# Contact height and the two-stage planarisation time

A polishing pad presses on the raised parts of a patterned oxide and, once the step is low enough, on the recessed parts as well. The step height at which the recessed parts are first touched divides planarisation into two stages: the step falls linearly in time in the first and exponentially in the second. The derivation below obtains this contact height, the step height as a function of time, and the time needed to reach a chosen final step.

## Geometry and premises

The surface consists of flat up areas and flat down areas. The up areas occupy the fraction $\rho$ of the wafer area, with $0<\rho<1$, and the down areas occupy $1-\rho$. The oxide surface has height $z_u$ in the up areas and $z_d$ in the down areas, measured away from the substrate. The step height is

$$h=z_u-z_d>0,$$

with initial value $h_0$ and target value $h_f<h_0$. Pressures are positive in compression, and removal rates are positive when the surface recedes.

The premises are these.

1. **Uniform pattern.** The pattern is periodic with the same density $\rho$ everywhere, and the side walls are vertical. The density then stays constant as the step falls, and one period represents the whole surface.
2. **Top pad layer.** The upper layer of the stacked pad acts as a set of independent elastic columns of thickness $d$ and compressive modulus $E$. A column that is shortened by $\delta$ exerts the pressure $E\delta/d$. A column that does not touch the wafer exerts none, and there is no adhesion.
3. **Soft lower layer.** The interface between the two pad layers stays flat over the pattern. The lower layer is linear, with stiffness $k_s$ per unit area.
4. **Load.** The mean pressure $P_0$ is constant and is carried entirely by contact between pad and wafer. The pad is in static equilibrium at every instant, and its weight is left out.
5. **Removal.** Preston's law holds locally: the removal rate is $K_pVp$, where $p$ is the local pressure, $V$ the uniform sliding speed and $K_p$ a constant. The same oxide is exposed in up and down areas throughout.

Under the uniform pressure $P_0$, a flat oxide film is removed at the blanket rate

$$K=K_pVP_0 .$$

The local removal rate on the patterned wafer can therefore be written as $Kp/P_0$.

## Reducing the stacked pad to one stiffness

Let the up surface penetrate a distance $D$ below the plane of the unloaded pad surface, and let the interface between the pad layers sink by $u$. Equilibrium of the top layer transmits the mean pressure $P_0$ to the interface. Since the interface sinks uniformly,

$$k_su=P_0,\qquad u=\frac{P_0}{k_s}.$$

The top layer is shortened by

$$\delta=D-u$$

under an up area. Under a down area the wafer surface lies higher above the pad by $h$, so the shortening there is $\delta-h$ if this is positive, and zero otherwise. With

$$k=\frac{E}{d},$$

the two contact pressures are

$$p_u=k\delta,\qquad p_d=k\max(0,\delta-h). \tag{1}$$

The lower layer contributes the common displacement $u$, which does not appear in (1). Under premise 3, the stiffness that governs the step is thus that of the top layer.

## Load balance and the contact height

The area-weighted pressures must add up to the applied mean pressure:

$$\rho k\delta+(1-\rho)k\max(0,\delta-h)=P_0. \tag{2}$$

For $\delta\ge0$ the left side is continuous, starts at zero, increases strictly and grows without bound. Equation (2) therefore has exactly one solution $\delta$ for each $h$. It remains to find which form of the maximum applies.

**Down areas unloaded.** Suppose $\delta\le h$. Then (2) becomes $\rho k\delta=P_0$, so

$$\delta=\frac{P_0}{\rho k}.$$

This agrees with the supposition if $h\ge P_0/(\rho k)$. The limiting step, at which the pad reaches the down surface with zero pressure, is the contact height

$$\boxed{h_c=\frac{P_0}{\rho k}} . \tag{3}$$

For $h\ge h_c$ the pressures are

$$p_u=\frac{P_0}{\rho},\qquad p_d=0. \tag{4}$$

**Down areas loaded.** Suppose $\delta>h$. Equation (2) now reads

$$\rho k\delta+(1-\rho)k(\delta-h)=P_0,$$

and collecting the terms in $\delta$ gives

$$k\delta=P_0+(1-\rho)kh.$$

Substitution in (1) yields

$$p_u=P_0+(1-\rho)kh,\qquad p_d=P_0-\rho kh. \tag{5}$$

The supposition $\delta>h$ is equivalent to $p_d>0$, hence to $h<P_0/(\rho k)=h_c$. The two cases cover all step heights and meet at $h_c$. There (5) gives $p_d=0$ and

$$p_u=P_0+(1-\rho)\frac{P_0}{\rho}=\frac{P_0}{\rho},$$

in agreement with (4). Both pressures are continuous at the contact height.

## The rate at which the step falls

The up surface recedes at $Kp_u/P_0$ and the down surface at $Kp_d/P_0$. Since $h=z_u-z_d$,

$$\frac{dh}{dt}=-\frac{K}{P_0}(p_u-p_d). \tag{6}$$

For $h\ge h_c$, equation (4) gives $p_u-p_d=P_0/\rho$. For $h<h_c$, subtracting the two expressions in (5) gives $p_u-p_d=kh$. From (3), $k/P_0=1/(\rho h_c)$, so

$$\frac{dh}{dt}=
\begin{cases}
-\dfrac{K}{\rho}, & h\ge h_c,\\
-\dfrac{K}{\rho}\dfrac{h}{h_c}, & 0<h<h_c.
\end{cases} \tag{7}$$

At $h=h_c$ both lines equal $-K/\rho$. The step rate is therefore continuous when the down areas are first touched, and below that height it falls in proportion to the remaining step.

## Integrating the two stages

Take $h_0>h_c>h_f>0$. The rate (7) is negative for every positive step, so $h$ decreases steadily and passes through $h_c$ once.

**First stage.** With $h(0)=h_0$, the constant rate gives

$$h(t)=h_0-\frac{K}{\rho}t .$$

Setting $h(t_c)=h_c$ gives the time of first contact with the down areas:

$$t_c=\frac{\rho}{K}(h_0-h_c). \tag{8}$$

**Second stage.** Define

$$\tau=\frac{\rho h_c}{K}. \tag{9}$$

The second line of (7) is then $dh/dt=-h/\tau$. Separating the variables and integrating from $h_c$ at $t_c$ to $h$ at $t$,

$$\int_{h_c}^{h}\frac{dh'}{h'}=-\frac{t-t_c}{\tau},
\qquad
h(t)=h_c\,e^{-(t-t_c)/\tau}. \tag{10}$$

The target $h_f$ is reached after a further time $\tau\ln(h_c/h_f)$. Adding this to (8) and using (9),

$$\boxed{t=\frac{\rho}{K}\left[h_0-h_c+h_c\ln\frac{h_c}{h_f}\right],\qquad h_0>h_c>h_f>0.} \tag{11}$$

The remaining orderings follow from the same rates. If $h_f\ge h_c$, the first stage alone gives $t=\rho(h_0-h_f)/K$. If $h_0\le h_c$, the second stage alone gives $t=\tau\ln(h_0/h_f)$. As $h_f\to0$ the logarithm diverges, so within this model a finite polishing time leaves a positive step.

## Oxide lost from the down areas

Let $A_u$ and $A_d$ be the thicknesses removed from the up and down areas by time $t$. The load balance $\rho p_u+(1-\rho)p_d=P_0$, multiplied by $K/P_0$ and integrated over time, gives

$$\rho A_u+(1-\rho)A_d=Kt.$$

The reduction of the step gives $A_u-A_d=h_0-h_f$. Solving these two equations,

$$A_u=Kt+(1-\rho)(h_0-h_f),\qquad
A_d=Kt-\rho(h_0-h_f). \tag{12}$$

Inserting (11) in the second result,

$$A_d=\rho\left[h_c\ln\frac{h_c}{h_f}-h_c+h_f\right]. \tag{13}$$

To see its sign, write $x=h_c/h_f>1$. The bracket is $h_f(x\ln x-x+1)$. The function in parentheses vanishes at $x=1$ and has derivative $\ln x>0$ for $x>1$, so $A_d>0$.

Equation (12) also gives the time in the form

$$t=\frac{\rho(h_0-h_f)}{K}+\frac{A_d}{K}. \tag{14}$$

The first term is the time for a perfectly stiff top layer: as $k\to\infty$, $h_c\to0$, and the first stage lasts until the target is reached. The second term is the added time due to compliance. It equals the time in which a blanket film would lose the thickness $A_d$.

## The effect of pressure

Let $P_0$ change while $K_p$, $V$, $k$, $\rho$ and both end steps stay fixed. From (3), (9) and $K=K_pVP_0$,

$$\tau=\frac{1}{kK_pV},$$

which does not depend on pressure or density. Equation (11) becomes

$$t=\frac{\rho h_0}{K_pVP_0}-\tau+\tau\ln\frac{P_0}{\rho kh_f}.$$

Differentiating, and using $\rho/(K_pVP_0)=\tau/h_c$,

$$\frac{\partial t}{\partial P_0}
=\frac{\tau}{P_0}\left(1-\frac{h_0}{h_c}\right)<0,
\qquad h_0>h_c.$$

A higher pressure shortens the polish. It also raises $h_c$, and from (13)

$$\frac{\partial A_d}{\partial h_c}=\rho\ln\frac{h_c}{h_f}>0.$$

The shorter polish is therefore accompanied by a greater loss of oxide from the down areas, as long as $h_0>h_c>h_f$.

## Numerical illustration

Consider a model oxide pattern with an initial step of 800 nm and density $\rho=$ 0.5, polished on a stacked pad to a final step of 50 nm at a mean pressure of 30 kPa. The top layer has an assumed compressive modulus of 300 MPa and an assumed thickness of 1.3 mm. The assumed blanket removal rate is 3 nm/s. The times and thicknesses below are results for this model.

The foundation stiffness is

$k=E/d=$ 231 Pa/nm.

Equation (3) then gives the contact height

$h_c=P_0/(\rho k)=$ 260 nm.

This lies between the final and initial steps, so both stages occur and (11) applies. The step initially falls at $K/\rho=$ 6 nm/s. The time constant of the second stage is $\tau=$ 43.3 s. The two stages and their sum are:

| Quantity | Expression | Value |
|---|---|---:|
| First stage | $\rho(h_0-h_c)/K$ | 90 s |
| Second stage | $\tau\ln(h_c/h_f)$ | 71.4 s |
| Total time | $t$ | 161 s |

During the first stage the up areas carry 60 kPa and the down areas carry no load. At the final step, (5) gives 35.8 kPa on the up areas and 24.2 kPa on the down areas.

By (12), the polish removes 859 nm from the up areas and 109 nm from the down areas. A perfectly stiff top layer with the same blanket rate would need 125 s. The compliance of the pad adds 36.4 s, which brings the total planarisation time to **161 s**.

The two curves of step height against polishing time coincide down to the contact height, below which the compliant layer gives an exponential tail while the perfectly stiff layer continues along the straight line. Both are drawn for $h_0=$ 800 nm, $\rho=$ 0.5 and $K=$ 3 nm/s, with $h_c=$ 260 nm for the compliant layer. The horizontal gap between them at the target $h_f$ is the added time of 36.4 s.

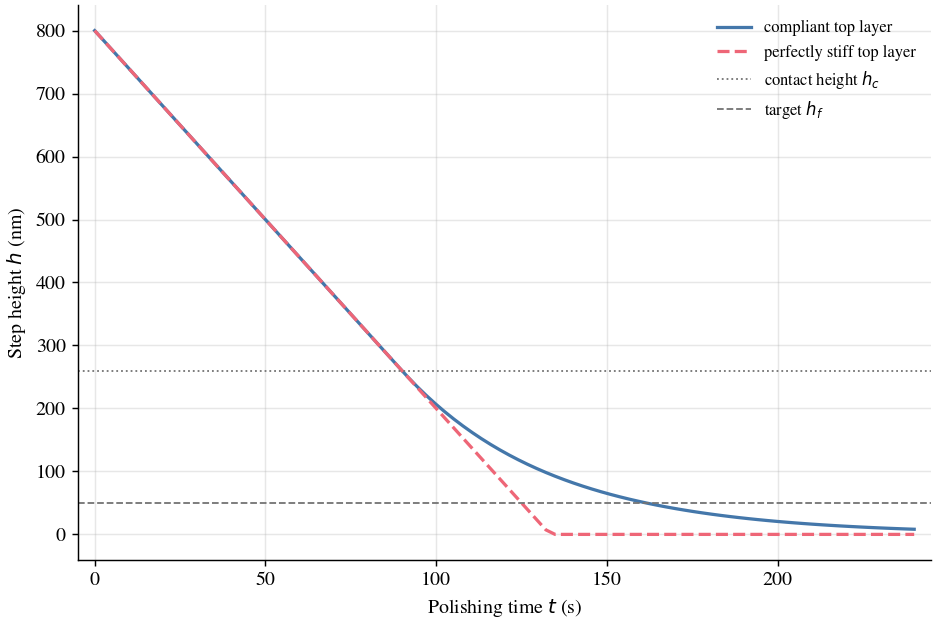

